\section*{Hole capture at the ends of a styrene block}

\subsection*{Question}

In a hydroxystyrene--styrene block copolymer resist, a styrene block of $m$ repeat units lies between two hydroxystyrene blocks. Ionization by EUV light or an electron beam leaves one hole on the styrene block, with equal probability $1/m$ on each unit. Find the probability $C_m$ that a phenol unit captures the hole, by two different methods. State what each method assumes.

\subsection*{Model and conventions}

The styrene units are the inert sites $n=1,\dots,m$. The nearest phenol units are the sites $n=0$ and $n=N$, with $N=m+1$. The model has these premises:
\begin{itemize}
\item From an inert site the hole hops to each of its two neighbours with rate $k>0$. The hops from site $1$ to site $0$ and from site $m$ to site $N$ have this same rate.
\item On every inert site the hole is lost with rate $q>0$, by any process other than capture.
\item A hole that reaches a phenol unit stays there and counts as captured.
\item The hole moves along the chain, without hops to other chains.
\end{itemize}
The positive number $u$ is defined by
\begin{equation}
\cosh u = 1+\frac{q}{2k}. \label{eq:u}
\end{equation}
The result to be derived is
\begin{equation}
C_m=\frac{\sinh(mu/2)}{m\,\sinh(u/2)\,\cosh\left((m+1)u/2\right)}. \label{eq:result}
\end{equation}

\subsection*{First derivation: the next event}

Let $f_n$ be the probability that a hole now on site $n$ is eventually captured. Its next event is a hop to the left or to the right, each with probability $k/(2k+q)$, or loss, with probability $q/(2k+q)$. Loss contributes nothing to capture, so
\begin{equation}
f_n=\frac{k}{2k+q}\left(f_{n-1}+f_{n+1}\right),\qquad n=1,\dots,m,
\end{equation}
with $f_0=f_N=1$. Since $(2k+q)/k=2\cosh u$ by (\ref{eq:u}), this is
\begin{equation}
f_{n-1}+f_{n+1}=2\cosh u\; f_n . \label{eq:rec}
\end{equation}
The identity $\cosh(a-u)+\cosh(a+u)=2\cosh u\cosh a$, with $a=(n-N/2)u$, shows that
\begin{equation}
f_n=\frac{\cosh\left((n-N/2)u\right)}{\cosh(Nu/2)} \label{eq:f}
\end{equation}
satisfies (\ref{eq:rec}). It also equals $1$ at $n=0$ and at $n=N$.

This solution is unique. The difference $d_n$ of two solutions satisfies (\ref{eq:rec}) and vanishes at both ends. Let $D$ be the largest value of $|d_n|$. At the site where it occurs, (\ref{eq:rec}) gives $2D\cosh u\le 2D$. Because $\cosh u>1$, it follows that $D=0$.

The hole starts on each site with probability $1/m$, so $C_m$ is the mean of $f_n$ over the block. The sum telescopes through
\begin{equation}
2\sinh\frac{u}{2}\,\cosh\left(\left(n-\frac N2\right)u\right)
=\sinh\left(\left(n+\frac12-\frac N2\right)u\right)
-\sinh\left(\left(n-\frac12-\frac N2\right)u\right).
\end{equation}
On summation from $n=1$ to $m$, the upper end leaves $\sinh(mu/2)$ and the lower end leaves $-\sinh(-mu/2)=\sinh(mu/2)$. Therefore
\begin{equation}
\sum_{n=1}^{m}\cosh\left(\left(n-\frac N2\right)u\right)=\frac{\sinh(mu/2)}{\sinh(u/2)} .
\end{equation}
Division by $m\cosh(Nu/2)$ gives (\ref{eq:result}).

\subsection*{Second derivation: decay modes of the occupation}

Let $p_n(t)$ be the probability that the hole is on inert site $n$ at time $t$. The rate equations are
\begin{equation}
\frac{dp_n}{dt}=k\left(p_{n-1}+p_{n+1}\right)-(2k+q)p_n,\qquad p_n(0)=\frac1m .
\end{equation}
Phenol units return no holes, which is expressed by setting $p_0=p_N=0$ in these equations. The captured fraction is the time integral of the flow into the two phenol units:
\begin{equation}
C_m=\int_0^\infty k\left[p_1(t)+p_m(t)\right]dt . \label{eq:flow}
\end{equation}

\textbf{Modes.} The functions
\begin{equation}
\phi_j(n)=\sqrt{\frac2N}\,\sin(n\theta_j),\qquad \theta_j=\frac{j\pi}{N},\qquad j=1,\dots,m,
\end{equation}
vanish at $n=0$ and $n=N$. Since $\sin((n-1)\theta)+\sin((n+1)\theta)=2\cos\theta\sin(n\theta)$, each decays as $e^{-\lambda_j t}$ with
\begin{equation}
\lambda_j=2k+q-2k\cos\theta_j=2k\left(\cosh u-\cos\theta_j\right).
\end{equation}
The rate matrix is real and symmetric and the $\lambda_j$ are distinct, so the modes are orthogonal. They are normalized because $\sum_{n=1}^{m}\sin^2(n\theta_j)=N/2$. The $m$ modes thus form a complete basis.

\textbf{Initial amplitudes.} The sum of sines is
\begin{equation}
\sum_{n=1}^{m}\sin(n\theta_j)=\frac{\cos(\theta_j/2)-\cos(j\pi-\theta_j/2)}{2\sin(\theta_j/2)} .
\end{equation}
It is $\cot(\theta_j/2)$ for odd $j$ and zero for even $j$. The uniform start therefore excites the odd modes, with amplitudes
\begin{equation}
a_j=\frac1m\sqrt{\frac2N}\,\cot\frac{\theta_j}{2}.
\end{equation}

\textbf{Captured fraction.} For odd $j$, $\sin(m\theta_j)=\sin(j\pi-\theta_j)=\sin\theta_j$, so $\phi_j(1)+\phi_j(m)=2\sqrt{2/N}\,\sin\theta_j$. The time integral of each mode supplies $1/\lambda_j$. With $\cot(\theta/2)\sin\theta=1+\cos\theta$, equation (\ref{eq:flow}) becomes
\begin{equation}
C_m=\frac{2}{mN}\sum_{j\ \mathrm{odd},\ j\le m}\frac{1+\cos\theta_j}{\cosh u-\cos\theta_j}. \label{eq:modesum}
\end{equation}

\textbf{Closed form.} Let $\alpha_s=(2s+1)\pi/N$ with $s=0,\dots,N-1$. Because $\cos(2\pi-\alpha)=\cos\alpha$, these angles contain every term of (\ref{eq:modesum}) twice. If $N$ is odd they also contain $\alpha=\pi$, whose term is zero. Hence
\begin{equation}
C_m=\frac{1}{mN}\sum_{s=0}^{N-1}\frac{1+\cos\alpha_s}{\cosh u-\cos\alpha_s}
=\frac1{mN}\left[(1+\cosh u)\,S-N\right], \label{eq:S}
\end{equation}
where
\begin{equation}
S=\sum_{s=0}^{N-1}\frac{1}{\cosh u-\cos\alpha_s}.
\end{equation}
The numbers $e^{i\alpha_s}$ are the $N$ roots of $z^N=-1$, and so are their conjugates. Thus
\begin{equation}
\prod_{s=0}^{N-1}2\left(\cosh u-\cos\alpha_s\right)
=e^{-Nu}\left(e^{Nu}+1\right)^2=4\cosh^2\frac{Nu}{2}.
\end{equation}
The derivative of the logarithm with respect to $u$ gives $S\sinh u=N\tanh(Nu/2)$. Since $(1+\cosh u)/\sinh u=\coth(u/2)$, equation (\ref{eq:S}) becomes
\begin{equation}
C_m=\frac1m\left[\coth\frac u2\,\tanh\frac{Nu}{2}-1\right]. \label{eq:alt}
\end{equation}
Over the common denominator $\sinh(u/2)\cosh(Nu/2)$, the numerator in the bracket is
\begin{equation}
\cosh\frac u2\sinh\frac{Nu}2-\sinh\frac u2\cosh\frac{Nu}2=\sinh\frac{(N-1)u}{2}=\sinh\frac{mu}{2},
\end{equation}
which again gives (\ref{eq:result}).

\subsection*{Long styrene blocks}

At fixed $u$, $\tanh(Nu/2)$ rises towards $1$ as $m$ grows. Equation (\ref{eq:alt}) then gives
\begin{equation}
mC_m\longrightarrow\coth\frac u2-1=\frac{2}{e^u-1}. \label{eq:long}
\end{equation}
Each junction with a hydroxystyrene block collects the equivalent of all holes from $1/(e^u-1)$ styrene units. Lengthening a long block leaves this number at its limit, and $C_m$ falls as $1/m$.

For a model block, take an assumed hop rate $k=$ 10 ns$^{-1}$ and an assumed loss rate $q=$ 0.1 ns$^{-1}$. Then $u=$ 0.100, and the results are:
\begin{center}
\begin{tabular}{ll}
Styrene units $m$ & Capture probability $C_m$ \\
10 & 0.902 \\
200 & 0.0951
\end{tabular}
\end{center}
For the longer block, the limiting form $2/[m(e^u-1)]$ gives 0.0951. Each junction collects the equivalent of 9.51 styrene units.

How does capture pass from nearly complete in short blocks to the $1/m$ decrease in long ones? The plot compares $C_m$ from (\ref{eq:result}) with the limiting form as $m$ varies, at fixed $k=$ 10 ns$^{-1}$ and $q=$ 0.1 ns$^{-1}$. The full result stays close to 1 for the shortest blocks, then bends down and joins the limiting form, which cannot hold below $m=$ 19.0, where it exceeds 1.

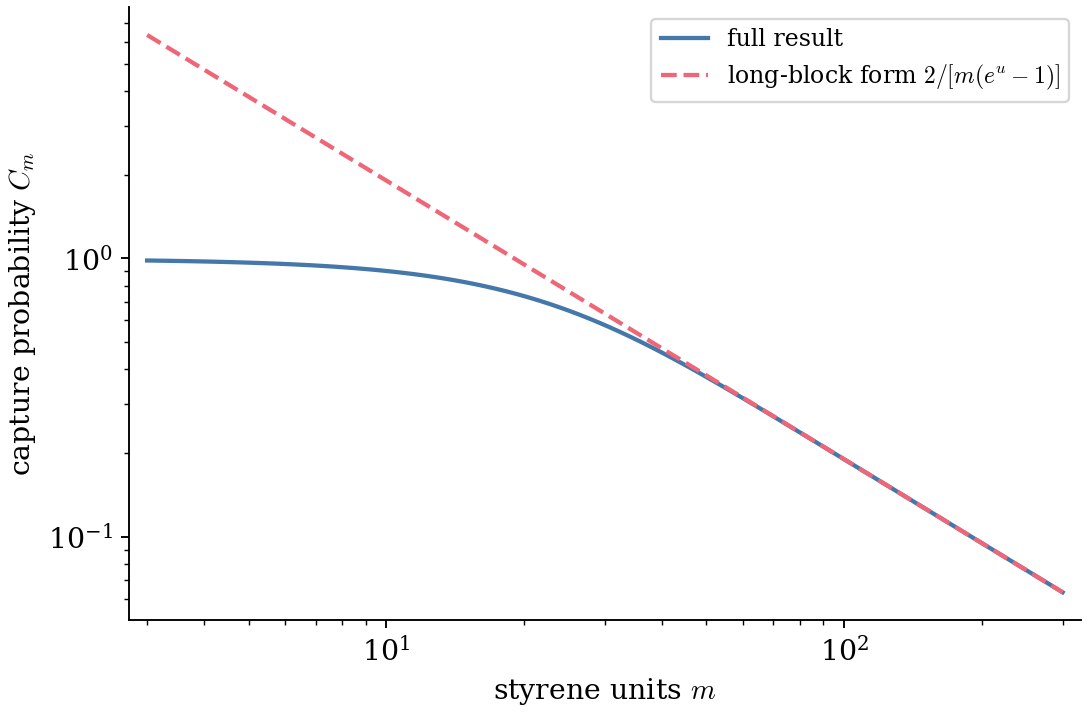

\subsection*{What each route assumes}

\textbf{Both routes} assume a single hole, equal hop rates at every inert site including the last hop to a phenol unit, equal loss on every inert site, permanent capture and a uniform start. Neither replaces the discrete chain by a continuum or requires a long block.

\textbf{The first route} uses the probabilities of the next event, which must depend on the present site alone. The distribution of waiting times does not enter, provided these probabilities stay the same. The uniform start enters at the final average, so (\ref{eq:f}) holds for a hole created on any specified site.

\textbf{The second route} assumes more about time: $k$ and $q$ are constant, so that the occupations obey linear first-order rate equations. It uses the equality of forward and backward hop rates to obtain orthogonal modes, and the uniform start to remove the even modes.